\section*{Solution key: gate parasitics of a high-k metal-gate transistor family}

\subsection*{Question}

A family of n-channel silicon transistors shares one high-k metal-gate stack, one gate width $W$ and one gate overdrive. The members differ in gate length $L$. The readings of the transition frequency $f_T$ below were made up for this examination and are rounded as measured data are.

\begin{center}
\begin{tabular}{lccccc}
Device & 1 & 2 & 3 & 4 & 5 \\ \hline
$L$ (nm) & 28 & 34 & 42 & 56 & 80 \\
$f_T$ (GHz) & 332 & 291 & 256 & 210 & 158
\end{tabular}
\end{center}

Each $f_T$ has an independent relative standard uncertainty $r=1\,\%$, rounding included. A separate reading, also made up, gives the transconductance per unit width of the family, $g=g_m/W=2.45$ mS/$\mu$m, with an independent relative standard uncertainty $r_g=2\,\%$. The actual gate lengths may differ from the recorded ones by a common offset $\delta$ of mean zero and standard uncertainty $s_\delta=1$ nm, independent of the other errors.

Take the following premises. All channel carriers move at one saturated velocity $v$. The gate-to-channel capacitance per unit area is $C_{ox}$. The parasitic gate capacitance per unit width is $C_p$; it counts the source and drain sides together. The quantities $v$, $C_{ox}$ and $C_p$ are the same for every $L$ and constant over the small signal. The response is quasi-static, and the readings are corrected for pads and terminal resistances.

\begin{enumerate}
\item[(a)] Derive $f_T(L)$ and its upper bound when $L$ alone is reduced. (5 marks)
\item[(b)] Infer $v$ and $C_p/C_{ox}$ from the $f_T$ readings. (7 marks)
\item[(c)] Derive how the reading errors carry into these results. (7 marks)
\item[(d)] Infer $C_{ox}$ and $C_p$. (4 marks)
\item[(e)] Add the effect of the length offset, and find the effect of a common scale error in $f_T$. (4 marks)
\item[(f)] Forecast $f_T$ for half the shortest recorded gate length. (3 marks)
\end{enumerate}

\subsection*{(a) The model}

The drain current is the same at every point of the channel. Since the velocity is also the same, the channel charge per unit area is uniform. With threshold voltage $V_T$ its magnitude is $C_{ox}(V_{GS}-V_T)$, so
\begin{equation}
I_D=W C_{ox}v\,(V_{GS}-V_T),\qquad g_m=\frac{\partial I_D}{\partial V_{GS}}=W C_{ox}v .
\end{equation}
The channel charge is $WLC_{ox}(V_{GS}-V_T)$. Its derivative and the parasitic part add up to the total gate capacitance
\begin{equation}
C_{gg}=W\,(C_{ox}L+C_p).
\end{equation}

Let the drain be short-circuited for the signal. A gate signal $v_g$ at angular frequency $\omega=2\pi f$ then drives the gate current $i_g=j\omega C_{gg}v_g$ and the drain current $i_d=(g_m-j\omega C_m)v_g$, where $C_m$ describes the displacement current at the drain. The current gain is therefore
\begin{equation}
|h_{21}|=\frac{\sqrt{g_m^2+\omega^2C_m^2}}{\omega C_{gg}} .
\end{equation}
By convention, $f_T$ is the frequency at which the low-frequency asymptote of $|h_{21}|$, which falls as $1/f$, reaches one. Hence
\begin{equation}
f_T=\lim_{f\to0} f\,|h_{21}|=\frac{g_m}{2\pi C_{gg}}
=\frac{v}{2\pi(L+L_p)},\qquad L_p=\frac{C_p}{C_{ox}} .
\label{eq:ft}
\end{equation}
The parasitic capacitance acts as an added gate length $L_p$. For every $L>0$, at fixed $v$, $C_{ox}$ and $C_p$,
\begin{equation}
f_T<f_\infty=\frac{v}{2\pi L_p}=\frac{vC_{ox}}{2\pi C_p},
\label{eq:ceiling}
\end{equation}
and $f_T$ tends to $f_\infty$ as $L\to0$.

\subsection*{(b) Inversion of the frequency readings}

Set $\delta=0$ for now. With $\omega_i=2\pi f_{T,i}$, equation \eqref{eq:ft} is a straight line in $L$:
\begin{equation}
\frac{1}{\omega_i}=a+bL_i,\qquad b=\frac1v,\qquad a=\frac{L_p}{v}.
\label{eq:line}
\end{equation}
If reading $i$ has the relative error $\varepsilon_i$, then $\omega_i=(1+\varepsilon_i)/(a+bL_i)$, or
\begin{equation}
\omega_i(a+bL_i)-1=\varepsilon_i .
\end{equation}
The left side is linear in $a$ and $b$, and all $\varepsilon_i$ have the same standard deviation $r$. The sum to be minimised is thus the unweighted
\begin{equation}
Q(a,b)=\sum_{i=1}^{5}\left[1-\omega_i(a+bL_i)\right]^2 .
\end{equation}
Define the sums
\begin{equation}
A_k=\sum_i\omega_i^2L_i^k,\qquad B_k=\sum_i\omega_iL_i^k,\qquad D=A_0A_2-A_1^2 .
\end{equation}
Setting both derivatives of $Q$ to zero gives
\begin{equation}
A_0a+A_1b=B_0,\qquad A_1a+A_2b=B_1,
\label{eq:normal}
\end{equation}
with the solution
\begin{equation}
a=\frac{A_2B_0-A_1B_1}{D},\qquad b=\frac{A_0B_1-A_1B_0}{D}.
\label{eq:sol}
\end{equation}

The readings give $a=0.2003$ ps and $b=0.01005$ ps/nm. It follows that
\begin{equation}
v=\frac1b=99.5\ \mathrm{nm/ps},\qquad
L_p=\frac ab=19.9\ \mathrm{nm},
\end{equation}
where 1 nm/ps equals 1 km/s. By equation \eqref{eq:ceiling} the bound is
\begin{equation}
f_\infty=\frac{1}{2\pi a}=795\ \mathrm{GHz}.
\end{equation}
It depends on the intercept $a$ and not on the slope.

The fitted line is compared with the readings through $f_{\rm fit}=1/[2\pi(a+bL_i)]$ and the residual $e_i=\omega_i(a+bL_i)-1$:

\begin{center}
\begin{tabular}{cccc}
$L$ (nm) & $1/\omega_i$ (ps) & $f_{\rm fit}$ (GHz) & $e_i$ (\%) \\ \hline
28 & 0.479 & 330.5 & $0.47$ \\
34 & 0.547 & 293.7 & $-0.92$ \\
42 & 0.622 & 255.8 & $0.09$ \\
56 & 0.758 & 208.6 & $0.67$ \\
80 & 1.01 & 158.5 & $-0.32$
\end{tabular}
\end{center}

To first order, the fit removes from the error vector its projection on a plane spanned by two vectors. Five independent errors of variance $r^2$ therefore leave an expected $\sum e_i^2$ of $(5-2)r^2=3r^2$. The readings give $\sum e_i^2/r^2=1.62$, below the expected 3. The scatter gives no ground for rejecting the straight line.

\subsection*{(c) Errors of the fitted parameters}

Start from data that satisfy equation \eqref{eq:line}, so that $\omega_i(a+bL_i)=1$, and change each $\omega_i$ by $\omega_i\varepsilon_i$. For $k=0,1$, the first-order change of the normal equations \eqref{eq:normal} is
\begin{equation}
A_k\,da+A_{k+1}\,db+2\sum_i\omega_i^2L_i^k(a+bL_i)\varepsilon_i=\sum_i\omega_iL_i^k\varepsilon_i .
\end{equation}
The sum on the left equals $\sum_i\omega_iL_i^k\varepsilon_i$, because $\omega_i(a+bL_i)=1$. Hence
\begin{equation}
A_k\,da+A_{k+1}\,db=-\sum_i\omega_iL_i^k\varepsilon_i .
\label{eq:pert}
\end{equation}
The right sides for $k$ and $l$ have covariance $r^2A_{k+l}$. This is $r^2$ times the coefficient matrix on the left, so the covariance matrix of $(a,b)$ is $r^2$ times the inverse of that matrix:
\begin{equation}
\sigma_a^2=\frac{r^2A_2}{D},\qquad \sigma_b^2=\frac{r^2A_0}{D},\qquad
\mathrm{cov}(a,b)=-\frac{r^2A_1}{D}.
\label{eq:cov}
\end{equation}
The covariance is negative. Evaluated with the sums of the readings, the relative uncertainties are $\sigma_a/a=4.0\,\%$ and $\sigma_b/b=1.9\,\%$.

Since $v=1/b$, its relative uncertainty is $\sigma_b/b$, so $\sigma_v=1.9$ nm/ps. For the added length, $dL_p=v\,(da-L_p\,db)$, and equation \eqref{eq:cov} gives
\begin{equation}
\sigma_{L_p}^2=v^2\left[\sigma_a^2+L_p^2\sigma_b^2-2L_p\,\mathrm{cov}(a,b)\right]
=\frac{r^2v^2}{D}\left(A_2+2L_pA_1+L_p^2A_0\right).
\label{eq:sigL}
\end{equation}
The negative covariance enlarges this error, because a rise of $a$ and a fall of $b$ both raise $a/b$. The result is $\sigma_{L_p}=1.2$ nm from the frequency readings alone, or 5.8\,\% of $L_p$.

\subsection*{(d) The two capacitances}

The frequencies fix the ratio $C_p/C_{ox}$ but neither capacitance: multiplying both by one factor leaves equation \eqref{eq:ft} unchanged. The transconductance removes this freedom. From $g=C_{ox}v$,
\begin{equation}
C_{ox}=gb=24.6\ \mathrm{fF}/\mu\mathrm{m}^2,\qquad
C_p=C_{ox}L_p=ga=0.491\ \mathrm{fF}/\mu\mathrm{m}.
\end{equation}
The slope cancels from $C_p$. The readings of $g$ and $f_T$ are independent, so
\begin{equation}
\left(\frac{\sigma_{C_{ox}}}{C_{ox}}\right)^2=r_g^2+\frac{\sigma_b^2}{b^2},\qquad
\left(\frac{\sigma_{C_p}}{C_p}\right)^2=r_g^2+\frac{\sigma_a^2}{a^2}.
\label{eq:capacitances}
\end{equation}
These are 2.8\,\% and 4.5\,\%. Treating the errors of $C_{ox}$ and $L_p$ as independent in the product $C_{ox}L_p$ would give 6.5\,\% for $C_p$, which is too large because it omits their negative correlation.

\subsection*{(e) Errors common to all devices}

\textbf{Length offset.} Let the actual lengths be $L_i+\delta$. Equation \eqref{eq:ft} then reads
\begin{equation}
\frac1{\omega_i}=\frac{L_p+\delta}{v}+\frac{L_i}{v}.
\end{equation}
The slope is unchanged, and the intercept contains the sum $L_p+\delta$. No set of $f_T$ readings, however precise, separates the two terms. The corrected relations are
\begin{equation}
L_p=\frac ab-\delta,\qquad C_p=g\,(a-b\delta),\qquad f_\infty=\frac{1}{2\pi(a-b\delta)} .
\end{equation}
The mean of $\delta$ is zero, so the estimates stay as they are. To first order their uncertainties become
\begin{equation}
\sigma_{L_p,\rm tot}^2=\sigma_{L_p}^2+s_\delta^2,\qquad
\left(\frac{\sigma_{f_\infty}}{f_\infty}\right)^2=\frac{\sigma_a^2}{a^2}+\frac{s_\delta^2}{L_p^2},
\end{equation}
and $s_\delta^2/L_p^2$ is likewise added to the square for $C_p$ in equation \eqref{eq:capacitances}. This term contributes 5.0\,\%, more than the 4.0\,\% from the intercept. The values of $v$ and $C_{ox}$ do not depend on $\delta$.

\textbf{Common scale error.} Let every $f_T$ reading be multiplied by one factor $\kappa$. Then $A_k$ grows by $\kappa^2$, $B_k$ by $\kappa$ and $D$ by $\kappa^4$. By equation \eqref{eq:sol}, $a$ and $b$ are divided by $\kappa$. The inferred $L_p=a/b$ is unchanged, $v$ and $f_\infty$ are multiplied by $\kappa$, and $C_{ox}$ and $C_p$ are divided by $\kappa$. The question states no such error, so none enters the table.

\begin{center}
\begin{tabular}{lcc}
Quantity & Estimate & Standard uncertainty \\ \hline
$v$ (nm/ps) & 99.5 & 1.9 \\
$L_p$ (nm) & 19.9 & 1.5 \\
$C_{ox}$ (fF/$\mu$m$^2$) & 24.6 & 0.7 \\
$C_p$ (fF/$\mu$m) & 0.491 & 0.033 \\
$f_\infty$ (GHz) & 795 & 51
\end{tabular}
\end{center}

\subsection*{(f) Forecast for half the gate length}

Let $L_h=L_1/2=14$ nm be a recorded length with the same offset $\delta$ as the others, and let $v$, $C_{ox}$ and $C_p$ keep their values. The fitted line already contains $\delta$, so the forecast needs no correction for it:
\begin{equation}
f_T(L_h)=\frac{1}{2\pi\tau_h}=467\ \mathrm{GHz},\qquad \tau_h=a+bL_h .
\end{equation}
From $d\tau_h=da+L_h\,db$,
\begin{equation}
\frac{\sigma_{f_T}}{f_T}=\frac{\sqrt{\sigma_a^2+L_h^2\sigma_b^2+2L_h\,\mathrm{cov}(a,b)}}{\tau_h}
=1.7\,\% .
\end{equation}
Here the negative covariance reduces the error.

Halving the length multiplies the fitted $f_T$ by
\begin{equation}
\frac{L_1+L_p}{L_1/2+L_p}=1.41,
\end{equation}
whereas $L_p=0$ would give 2. The logarithmic derivatives of equation \eqref{eq:ft} show how the two lengths share control of $f_T$:
\begin{equation}
\frac{\partial\ln f_T}{\partial\ln L}=-\frac{L}{L+L_p},\qquad
\frac{\partial\ln f_T}{\partial\ln C_p}=-\frac{L_p}{L+L_p}.
\end{equation}
At $L=L_1$ and $\delta=0$ they are $-0.58$ and $-0.42$. As $L\to0$ the first tends to 0 and the second to $-1$: close to the bound $f_\infty$, a further rise of $f_T$ has to come from a smaller $C_p$, a larger $C_{ox}$ or a larger $v$.

The gate length $L$ is varied in the plot of $f_T$, with $v=99.5$ nm/ps and $\delta=0$ held fixed, once for the fitted $L_p=19.9$ nm and once for $L_p=0$. The fitted curve follows the readings and flattens towards $f_\infty$ at short lengths. Without the parasitic capacitance $f_T$ keeps rising as $1/L$ and crosses the level $f_\infty$ where $L$ equals the fitted $L_p$.

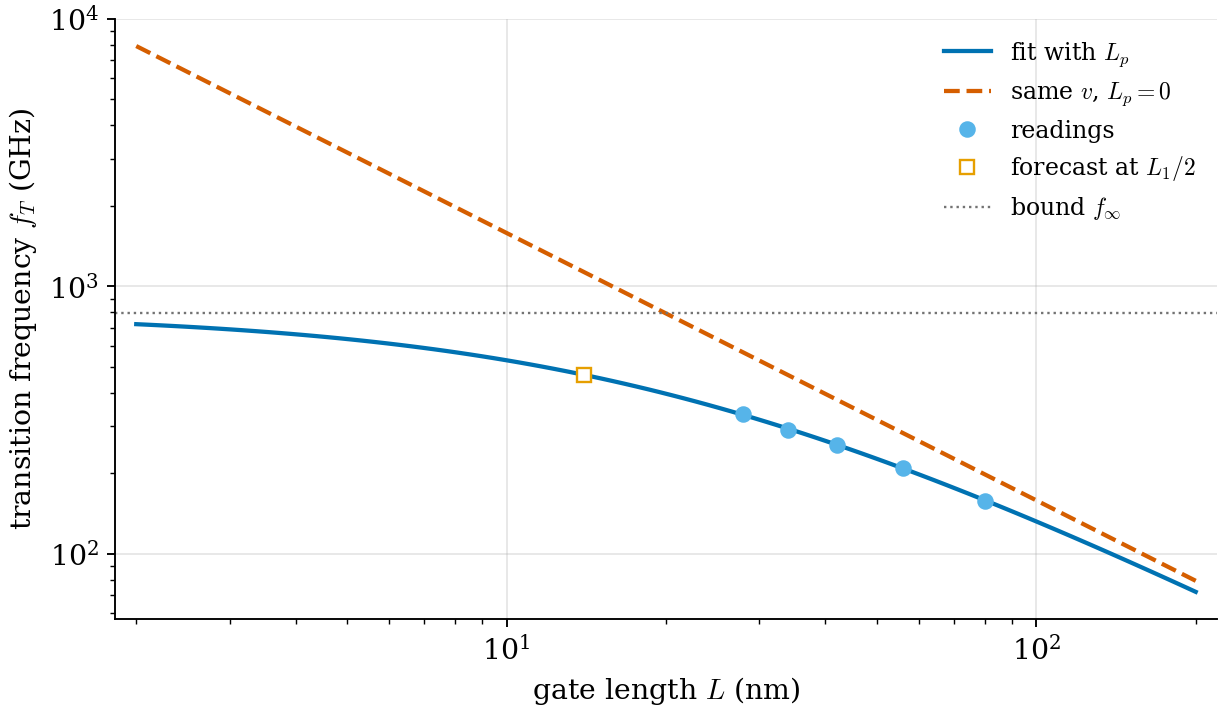

